\section*{Fukui function and dual descriptor as Maxwell relations}

\paragraph{Conventions.}
The external potential $v(\mathbf r)$ is the potential energy of one electron and does not depend on spin. The nuclei are fixed, and their mutual repulsion is left out of the energy. The Hamiltonian is
\begin{equation}\label{ham}
\hat H[v]=\hat H_0+\int\hat\rho(\mathbf r)\,v(\mathbf r)\,d^3r ,
\end{equation}
where $\hat H_0$ does not depend on $v$ and $\hat\rho$ is the spin-summed density operator. The functional derivative of a quantity $X[v]$ is defined by
\begin{equation}\label{fd}
\frac{d}{d\lambda}X[v+\lambda w]\Big|_{\lambda=0}=\int\frac{\delta X}{\delta v(\mathbf r)}\,w(\mathbf r)\,d^3r
\end{equation}
for every bounded function $w$, constants included. For an integer electron number $K$, the ground-state energy is $E_K$ and the ground-state density is $\rho_K$. The hardness is the second derivative of the energy with respect to electron number, with no factor $1/2$.

\subsection*{Problem 1. The differential of the energy}

A real electron number $N$ is the mean of an ensemble $\hat\Gamma$, a statistical mixture of states with integer electron numbers. At zero temperature define
\begin{equation}\label{ens}
E(N,v)=\min_{\hat\Gamma\to N}\operatorname{Tr}\hat\Gamma\hat H[v],
\end{equation}
where the search runs over ensembles of mean $N$, and suppose that the minimum is attained.

(a) Show that $\delta E/\delta v$, where it exists, is the density of each minimising ensemble.
(b) Find the response of $E$ to a constant shift of $v$.
(c) Write down $dE$ at a point where $E$ is differentiable in both arguments.

\paragraph{Solution.}
(a) Let $\hat\Gamma$ be a minimiser for $v$, with density $\rho$. It is an admissible trial ensemble for $v+\lambda w$, so by \eqref{ham}
\begin{equation}
g(\lambda)=E(N,v)+\lambda\int\rho\,w\,d^3r-E(N,v+\lambda w)\ge 0 .
\end{equation}
Since $g(0)=0$, the function $g$ has a minimum at $\lambda=0$, and $g'(0)=0$. Comparison with \eqref{fd} gives the first of the relations
\begin{equation}\label{hf}
\left(\frac{\delta E}{\delta v(\mathbf r)}\right)_N=\rho(\mathbf r),\qquad
\frac{\delta E_K}{\delta v(\mathbf r)}=\rho_K(\mathbf r).
\end{equation}
The second follows, for differentiable $E_K$, from the same argument with trial states of $K$ electrons.

(b) A constant $c$ adds $cN$ to the energy of every ensemble of mean $N$. Hence
\begin{equation}\label{shift}
E(N,v+c)=E(N,v)+cN .
\end{equation}

(c) With the chemical potential $\mu=(\partial E/\partial N)_v$,
\begin{equation}\label{dE}
dE=\mu\,dN+\int\rho(\mathbf r)\,\delta v(\mathbf r)\,d^3r .
\end{equation}

\subsection*{Problem 2. Maxwell relations and sum rules}

Let $E(N,v)$ be any function that obeys \eqref{shift} and has continuous mixed derivatives through third order, with $\mu$ and $\rho$ defined by \eqref{dE}. Suppose that derivatives with respect to $N$ may be taken under the space integral. Define the hardness, the Fukui function and the dual descriptor by
\begin{equation}
\eta=\left(\frac{\partial\mu}{\partial N}\right)_v,\qquad
f(\mathbf r)=\left(\frac{\partial\rho(\mathbf r)}{\partial N}\right)_v,\qquad
f^{(2)}(\mathbf r)=\left(\frac{\partial f(\mathbf r)}{\partial N}\right)_v .
\end{equation}
(a) Express $f$ and $f^{(2)}$ as responses to the potential at fixed $N$.
(b) Find their integrals over space.

\paragraph{Solution.}
(a) For fixed $w$, the energy $E(N,v+\lambda w)$ is a function of the two real variables $N$ and $\lambda$. By Schwarz's theorem the order of differentiation is immaterial. At $\lambda=0$, differentiating first in $\lambda$ gives the left side, and first in $N$ the right side, of
\begin{equation}
\int f\,w\,d^3r=\int\frac{\delta\mu}{\delta v}\,w\,d^3r .
\end{equation}
As $w$ is arbitrary, the kernels agree:
\begin{equation}\label{max1}
f(\mathbf r)=\left(\frac{\partial\rho(\mathbf r)}{\partial N}\right)_v=\left(\frac{\delta\mu}{\delta v(\mathbf r)}\right)_N .
\end{equation}
One more derivative in $N$, exchanged with the one in $\lambda$, gives
\begin{equation}\label{max2}
f^{(2)}(\mathbf r)=\left(\frac{\partial f(\mathbf r)}{\partial N}\right)_v=\left(\frac{\delta\eta}{\delta v(\mathbf r)}\right)_N .
\end{equation}
These are the two Maxwell relations.

(b) Equation \eqref{shift}, differentiated in $c$, states that $\int\rho\,d^3r=N$. One and two derivatives in $N$ then give
\begin{equation}\label{sum}
\int f\,d^3r=1,\qquad\int f^{(2)}\,d^3r=0 .
\end{equation}
Read through \eqref{max1} and \eqref{max2}, these sum rules say that a constant shift $c$ of the potential raises $\mu$ by $c$ and leaves $\eta$ unchanged.

\subsection*{Problem 3. The ensemble at zero temperature}

Let $N_0$ be an integer and $n=N-N_0$, with $|n|<1$. Assume that the sequence $E_K$ is convex, $E_{K+1}-E_K\ge E_K-E_{K-1}$, for all potentials near $v$. Assume also that ground states exist for $K=N_0$ and $N_0\pm1$, with energies differentiable in $v$. The ionisation energy and the electron affinity are
\begin{equation}
I=E_{N_0-1}-E_{N_0},\qquad A=E_{N_0}-E_{N_0+1}.
\end{equation}
(a) Evaluate \eqref{ens} and its density.
(b) Find the one-sided Fukui functions and their Maxwell relations.
(c) Determine $\eta$ and $f^{(2)}$.

\paragraph{Solution.}
(a) Let $L$ be the linear function that takes the values $E_M$ and $E_{M+1}$ at two neighbouring integers $M$ and $M+1$. Convexity gives $E_K\ge L(K)$ for every $K$. An ensemble with weight $p_K$ on $K$ electrons and mean $N$ therefore obeys
\begin{equation}
\operatorname{Tr}\hat\Gamma\hat H\ge\sum_Kp_KE_K\ge\sum_Kp_KL(K)=L(N).
\end{equation}
For $M\le N\le M+1$ a mixture of the ground states of $M$ and $M+1$ electrons reaches this bound. Taking $M=N_0$ and $M=N_0-1$ gives
\begin{equation}\label{lin}
E(N,v)=\begin{cases}E_{N_0}-nA,&n\ge0,\\ E_{N_0}-nI,&n\le0.\end{cases}
\end{equation}
This holds for all potentials near $v$, so it may be differentiated with \eqref{hf}:
\begin{equation}\label{rholin}
\rho=\begin{cases}\rho_{N_0}+n\,(\rho_{N_0+1}-\rho_{N_0}),&n\ge0,\\ \rho_{N_0}+n\,(\rho_{N_0}-\rho_{N_0-1}),&n\le0.\end{cases}
\end{equation}

(b) The slopes of \eqref{lin} to the right and to the left of $N_0$ are $\mu^+=-A$ and $\mu^-=-I$. The slopes of \eqref{rholin} are
\begin{equation}\label{fpm}
f^+=\rho_{N_0+1}-\rho_{N_0},\qquad f^-=\rho_{N_0}-\rho_{N_0-1}.
\end{equation}
Because the density is linear on each side, these differences equal the one-sided derivatives with no remainder. Each integrates to 1, since the two densities in it differ by one electron. Applying \eqref{hf} to the energies in $A$ and $I$ gives
\begin{equation}\label{maxpm}
\frac{\delta\mu^+}{\delta v(\mathbf r)}=f^+(\mathbf r),\qquad
\frac{\delta\mu^-}{\delta v(\mathbf r)}=f^-(\mathbf r).
\end{equation}
The first Maxwell relation thus holds on each side separately.

(c) Write $\Delta f=f^+-f^-$, and let $\theta$ be the unit step. Then $\mu=-I+(I-A)\,\theta(n)$ and $f=f^-+\Delta f\,\theta(n)$. Their derivatives are distributions in $n$,
\begin{equation}\label{dist}
\eta=(I-A)\,\delta_{\mathrm D}(n),\qquad f^{(2)}(\mathbf r)=\Delta f(\mathbf r)\,\delta_{\mathrm D}(n),
\end{equation}
with $\delta_{\mathrm D}$ the Dirac delta. Both vanish for $n\ne0$. For $I>A$ the energy has a kink at $N_0$, and the smoothness premise of Problem 2 is not met there. The weights of the two delta functions still satisfy a Maxwell relation and a sum rule, found by subtracting the two equations \eqref{maxpm} and the two normalisations:
\begin{equation}\label{jump}
\Delta f(\mathbf r)=\frac{\delta(I-A)}{\delta v(\mathbf r)},\qquad\int\Delta f\,d^3r=0 .
\end{equation}

\subsection*{Problem 4. A smooth model}

Keep the premises of Problem 3, but replace \eqref{lin} by the parabola $\tilde E(N,v)$ through the energies at $N_0-1$, $N_0$ and $N_0+1$.

(a) Find the chemical potential, hardness, Fukui function and dual descriptor of this model at $N_0$, and verify the Maxwell relations.
(b) Find $\tilde E-E$.
(c) State what the sign of $\Delta f$ means.

\paragraph{Solution.}
(a) The conditions at $n=\pm1$ are $\mu_0+\eta_0/2=-A$ and $-\mu_0+\eta_0/2=I$, where
\begin{equation}\label{par}
\tilde E=E_{N_0}+\mu_0n+\tfrac12\eta_0n^2 .
\end{equation}
Their solution is
\begin{equation}\label{mueta}
\mu_0=-\tfrac12(I+A),\qquad\eta_0=I-A .
\end{equation}
A constant shift $c$ adds $cN_0$ to $E_{N_0}$, adds $c$ to $\mu_0$ and leaves $\eta_0$ unchanged, so $\tilde E$ obeys \eqref{shift}. Its functional derivative, by \eqref{hf} and \eqref{maxpm}, is the model density
\begin{equation}
\tilde\rho=\rho_{N_0}+nf^0+\tfrac12n^2\Delta f,\qquad f^0=\tfrac12(f^++f^-).
\end{equation}
The first and second derivatives of $\tilde\rho$ at $n=0$ are $f^0$ and $\Delta f$. By \eqref{maxpm} and \eqref{mueta} these are also the responses of $\mu_0$ and $\eta_0$:
\begin{equation}\label{model}
\tilde f=f^0=\frac{\delta\mu_0}{\delta v},\qquad
\tilde f^{(2)}=f^+-f^-=\frac{\delta\eta_0}{\delta v}.
\end{equation}
Their integrals are 1 and 0, as \eqref{sum} requires.

(b) Equation \eqref{lin} can be written as $E=E_{N_0}+\mu_0n+\eta_0|n|/2$. Therefore
\begin{equation}
\tilde E-E=-\tfrac12\eta_0\,|n|\,(1-|n|).
\end{equation}
For $\eta_0>0$ and $0<|n|<1$ the parabola lies below the ensemble minimum, so no ensemble of mean $N$ has the energy $\tilde E$. The identification of $f^{(2)}$ with $f^+-f^-$ thus belongs to the model, whereas \eqref{fpm} and \eqref{jump} need no interpolation.

(c) Where $\Delta f>0$, the density gained on adding an electron exceeds the density lost on removing one. By \eqref{jump}, raising the potential in such a region increases $I-A$ to first order. Where $\Delta f<0$, both statements are reversed.

\subsection*{Problem 5. The H\"uckel model of ethylene}

Treat the $\pi$ electrons of ethylene as independent particles, with the $\sigma$ frame frozen and $N_0=2$. The basis consists of two fixed, real, orthonormal orbitals $\phi_1$ and $\phi_2$, one for each carbon atom. In the unperturbed molecule the one-electron matrix has diagonal elements $\alpha$ and off-diagonal elements $\beta<0$. A change $w$ of the potential adds $w_{jk}=\int\phi_jw\,\phi_k\,d^3r$; assume $\beta+w_{12}<0$.

(a) Find $I$, $A$, $\mu_0$ and $\eta_0$, and check convexity.
(b) Find $f^\pm$, $f^0$ and $\Delta f$ from the densities.
(c) Obtain $f^0$ and $\Delta f$ again from the energies.

\paragraph{Solution.}
(a) Introduce
\begin{equation}
\bar\varepsilon=\alpha+\tfrac12(w_{11}+w_{22}),\qquad D=\tfrac12(w_{22}-w_{11}),\qquad t=\beta+w_{12}.
\end{equation}
The one-electron matrix is
\begin{equation}
h=\bar\varepsilon\,\mathbf 1+B,\qquad B=\begin{pmatrix}-D&t\\ t&D\end{pmatrix}.
\end{equation}
Since $B^2=R^2\mathbf 1$ with $R=\sqrt{D^2+t^2}>0$, and $B$ is traceless, the bonding and antibonding levels are $\varepsilon_b=\bar\varepsilon-R$ and $\varepsilon_a=\bar\varepsilon+R$. Each holds two electrons. The successive differences $E_{K+1}-E_K$ for $K=0,1,2,3$ are $\varepsilon_b,\varepsilon_b,\varepsilon_a,\varepsilon_a$. They do not decrease and are smooth in the $w_{jk}$, so the premises of Problem 3 hold. For $N_0=2$,
\begin{equation}\label{huck}
I=-\varepsilon_b,\qquad A=-\varepsilon_a,\qquad\mu_0=\bar\varepsilon,\qquad\eta_0=2R .
\end{equation}

(b) The orbitals $\psi_b$ and $\psi_a$ do not depend on the electron number. For either spin of an unpaired electron, the densities for one, two and three electrons are $\psi_b^2$, $2\psi_b^2$ and $2\psi_b^2+\psi_a^2$. Equation \eqref{fpm} gives $f^-=\psi_b^2$ and $f^+=\psi_a^2$. The products of the orbital coefficients are the elements of the projectors on the two levels, so
\begin{equation}\label{proj}
f^\pm=\sum_{j,k}P^\pm_{jk}\,\phi_j\phi_k,\qquad P^\pm=\tfrac12\left(\mathbf 1\pm\frac{B}{R}\right).
\end{equation}
The mean and the difference are
\begin{equation}\label{hf2}
f^0=\tfrac12(\phi_1^2+\phi_2^2),\qquad
\Delta f=\frac DR\,(\phi_2^2-\phi_1^2)+\frac{2t}{R}\,\phi_1\phi_2 .
\end{equation}
By orthonormality they integrate to 1 and 0.

(c) From $\delta w_{jk}/\delta v=\phi_j\phi_k$ it follows that
\begin{equation}
\frac{\delta\bar\varepsilon}{\delta v}=\tfrac12(\phi_1^2+\phi_2^2),\qquad
\frac{\delta D}{\delta v}=\tfrac12(\phi_2^2-\phi_1^2),\qquad
\frac{\delta t}{\delta v}=\phi_1\phi_2 .
\end{equation}
The first of these is $\delta\mu_0/\delta v=f^0$. The other two give
\begin{equation}
\frac{\delta\eta_0}{\delta v}=\frac2R\left(D\,\frac{\delta D}{\delta v}+t\,\frac{\delta t}{\delta v}\right)=\Delta f .
\end{equation}
Changing the electron number and changing the potential lead to the same functions, as \eqref{model} states.

\subsection*{Problem 6. Values on the carbon atoms}

Define the condensed values $f_j^\pm=P^\pm_{jj}$ and $\Delta f_j=f_j^+-f_j^-$. Take the assumed parameters $\alpha=-6$ eV and $\beta=-3$ eV; all numbers that follow are results of the model.

(a) Evaluate the descriptors for the unperturbed molecule and for one polarised by $w_{22}=-w_{11}=D=1$ eV, with $w_{12}=0$.
(b) In the polarised molecule raise $w_{11}$ by $s=0.1$ eV. Predict the change of $\eta_0$ and compare it with the change of the level spacing.

\paragraph{Solution.}
(a) The diagonal elements of \eqref{proj} are
\begin{equation}
f_1^\pm=\tfrac12\left(1\mp\frac DR\right),\qquad f_2^\pm=1-f_1^\pm,\qquad
\Delta f_1=-\Delta f_2=-\frac DR .
\end{equation}
Differentiating $\eta_0=2R$ at fixed $w_{12}$ confirms that $\Delta f_j=\partial\eta_0/\partial w_{jj}$. Together with \eqref{huck} the formulas give:

\begin{center}
\begin{tabular}{lcc}
 & unperturbed & polarised\\ \hline
$I$ (eV) & $9.00$ & $9.16$\\
$A$ (eV) & $3.00$ & $2.84$\\
$\mu_0$ (eV) & $-6.00$ & $-6.00$\\
$\eta_0$ (eV) & $6.00$ & $6.32$\\
$f_1^-$ & $1/2$ & $0.658$\\
$f_1^+$ & $1/2$ & $0.342$\\
$\Delta f_1$ & $0$ & $-0.316$
\end{tabular}
\end{center}

In the polarised molecule, atom 1 has the lower potential. It supplies the larger share of a removed electron, and atom 2 takes the larger share of an added one. In the unperturbed molecule the two values $\Delta f_j$ are equal by symmetry and sum to zero, so both vanish. The function itself does not vanish: for $D=0$ one has $t/R=-1$, and \eqref{hf2} becomes
\begin{equation}\label{bond}
\Delta f(\mathbf r)=-2\,\phi_1(\mathbf r)\,\phi_2(\mathbf r).
\end{equation}

(b) The shift replaces $D$ by $D-s/2$. With $\partial^2\eta_0/\partial w_{11}^2=\beta^2/(2R^3)$, the level spacing changes by
\begin{equation}
2\sqrt{(D-s/2)^2+\beta^2}-2R=\Delta f_1\,s+\frac{\beta^2s^2}{4R^3}+O(s^3).
\end{equation}
The Maxwell relation supplies the linear term, $-31.6$ meV. The quadratic term is $0.7$ meV, and the left side is $-30.9$ meV.

\subsection*{Problem 7. The dual descriptor of ethylene in space}

Place the molecule in the plane $z=0$, with carbon atoms 1 and 2 at $x=-d/2$ and $x=d/2$. Model their $p_z$ orbitals by normalised Gaussians,
\begin{equation}
\chi_{1,2}=\left(\frac{2\zeta}{\pi}\right)^{1/4}e^{-\zeta(x\pm d/2)^2}\,u(y,z),\qquad
u\propto z\,e^{-\zeta(y^2+z^2)},
\end{equation}
with $\int u^2\,dy\,dz=1$ and the assumed values $d=1.3$~\AA{} and $\zeta=1.5$~\AA$^{-2}$. With the overlap $S=\int\chi_1\chi_2\,d^3r$, the orthonormal H\"uckel basis is
\begin{equation}
\phi_{1,2}=\frac{\psi_b\pm\psi_a}{\sqrt2},\qquad
\psi_b=\frac{\chi_1+\chi_2}{\sqrt{2(1+S)}},\qquad
\psi_a=\frac{\chi_1-\chi_2}{\sqrt{2(1-S)}},
\end{equation}
so that $\psi_b$ and $\psi_a$ are the orbitals of the unperturbed molecule.

(a) Find $f^0$ and $\Delta f$ for the unperturbed molecule, and the region in which $\Delta f$ is negative.
(b) Integrate both functions over that region.
(c) Raise the potential in that region by $W=0.5$ eV. Find $\mu_0$ and $\eta_0$ from the Maxwell relations and from the H\"uckel matrix.

\paragraph{Solution.}
(a) Let $G(x)=\sqrt{2\zeta/\pi}\,e^{-2\zeta x^2}$, which integrates to 1. Multiplying the Gaussians gives
\begin{equation}
\chi_{1,2}^2=G(x\pm d/2)\,u^2,\qquad\chi_1\chi_2=S\,G(x)\,u^2,\qquad S=e^{-\zeta d^2/2}=0.282.
\end{equation}
Inserting these in $f^+=\psi_a^2$ and $f^-=\psi_b^2$ yields
\begin{equation}\label{f0x}
f^0=\frac{u^2}{2(1-S^2)}\left[G(x+d/2)+G(x-d/2)-2S^2G(x)\right],
\end{equation}
\begin{equation}\label{dfx}
\Delta f=\frac{S\,u^2}{1-S^2}\left[G(x+d/2)+G(x-d/2)-2G(x)\right].
\end{equation}
The brackets integrate over $x$ to $2(1-S^2)$ and to 0, which reproduces both sum rules. The bracket in \eqref{dfx} equals $2G(x)[S\cosh(2\zeta dx)-1]$. Off the molecular plane, where $u^2>0$, the dual descriptor is therefore negative in the slab $|x|<x_0$ and positive for $|x|>x_0$, with
\begin{equation}
x_0=\frac{\operatorname{arcosh}(1/S)}{2\zeta d}=0.497\ \mbox{\AA}.
\end{equation}
This is less than $d/2=0.650$~\AA. In the model, $\Delta f$ is negative above and below the middle of the bond and positive above and below each carbon atom.

Where along the bond does the density gained with an added electron exceed the density lost with a removed one? The plot shows $f^+$, $f^-$, their mean $f^0$ and their difference $\Delta f$ for the unperturbed molecule, each integrated over $y$ and $z$, with $\zeta=1.5$~\AA$^{-2}$ and the carbon atoms at $x=\pm0.650$~\AA. The node of $\psi_a$ makes $f^+$ vanish at the midpoint, where $\Delta f$ is most negative; beyond the crossings at $\pm x_0$, $f^+$ exceeds $f^-$, and the two positive lobes of $\Delta f$ together cancel the area of the central trough.

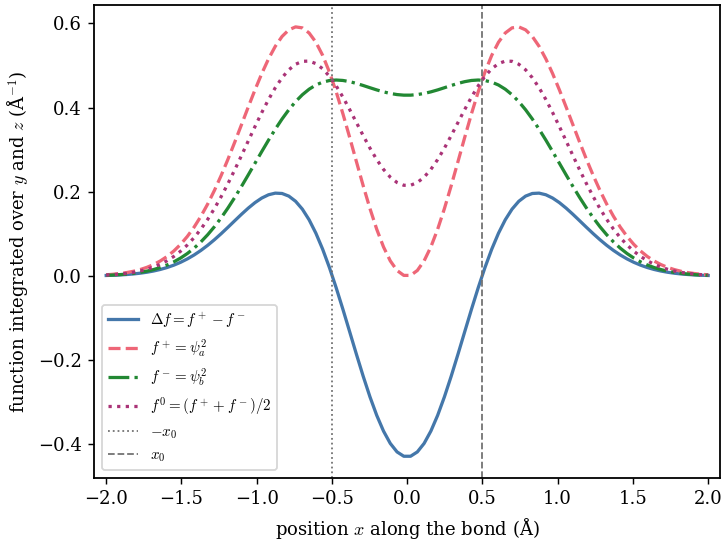

(b) Put $\kappa=\sqrt{2\zeta}$. The integrals of $G(x+d/2)+G(x-d/2)$ and of $G(x)$ over $|x|<x_0$ are, respectively,
\begin{equation}
J_1=\operatorname{erf}[\kappa(x_0+d/2)]+\operatorname{erf}[\kappa(x_0-d/2)],\qquad
J_0=\operatorname{erf}(\kappa x_0).
\end{equation}
Equations \eqref{f0x} and \eqref{dfx} then give
\begin{equation}
Q_0=\int_{\rm slab}f^0\,d^3r=\frac{J_1-2S^2J_0}{2(1-S^2)}=0.315,
\end{equation}
\begin{equation}
Q_2=\int_{\rm slab}\Delta f\,d^3r=\frac{S\,(J_1-2J_0)}{1-S^2}=-0.260.
\end{equation}
The slab supplies the fraction $Q_0-Q_2/2=0.445$ of a removed electron and receives the fraction $Q_0+Q_2/2=0.185$ of an added one.

(c) The Maxwell relations \eqref{model} predict the first-order changes
\begin{equation}
\delta\mu_0=WQ_0=0.158\ \mbox{eV},\qquad
\delta\eta_0=WQ_2=-0.130\ \mbox{eV}.
\end{equation}
For the matrix, note that the reflection $x\to-x$ exchanges $\phi_1$ and $\phi_2$ and maps the slab onto itself. Hence $w_{11}=w_{22}$, and by \eqref{hf2} their common value is $WQ_0$. By \eqref{bond}, $w_{12}=-WQ_2/2$. Thus $D=0$ and $t=\beta-WQ_2/2=-2.94$ eV, which is negative as required. Equation \eqref{huck} gives
\begin{equation}
\mu_0=\alpha+WQ_0=-5.842\ \mbox{eV},\qquad
\eta_0=-2\beta+WQ_2=5.870\ \mbox{eV}.
\end{equation}
Both are linear in $W$ as long as $t<0$, so for this perturbation they coincide with the first-order predictions. Raising the potential around the middle of the bond raises the chemical potential of H\"uckel ethylene by $W$ times the slab integral of the Fukui function $f^0$, and lowers its hardness by $W$ times the magnitude of the slab integral of the dual descriptor $f^+-f^-$.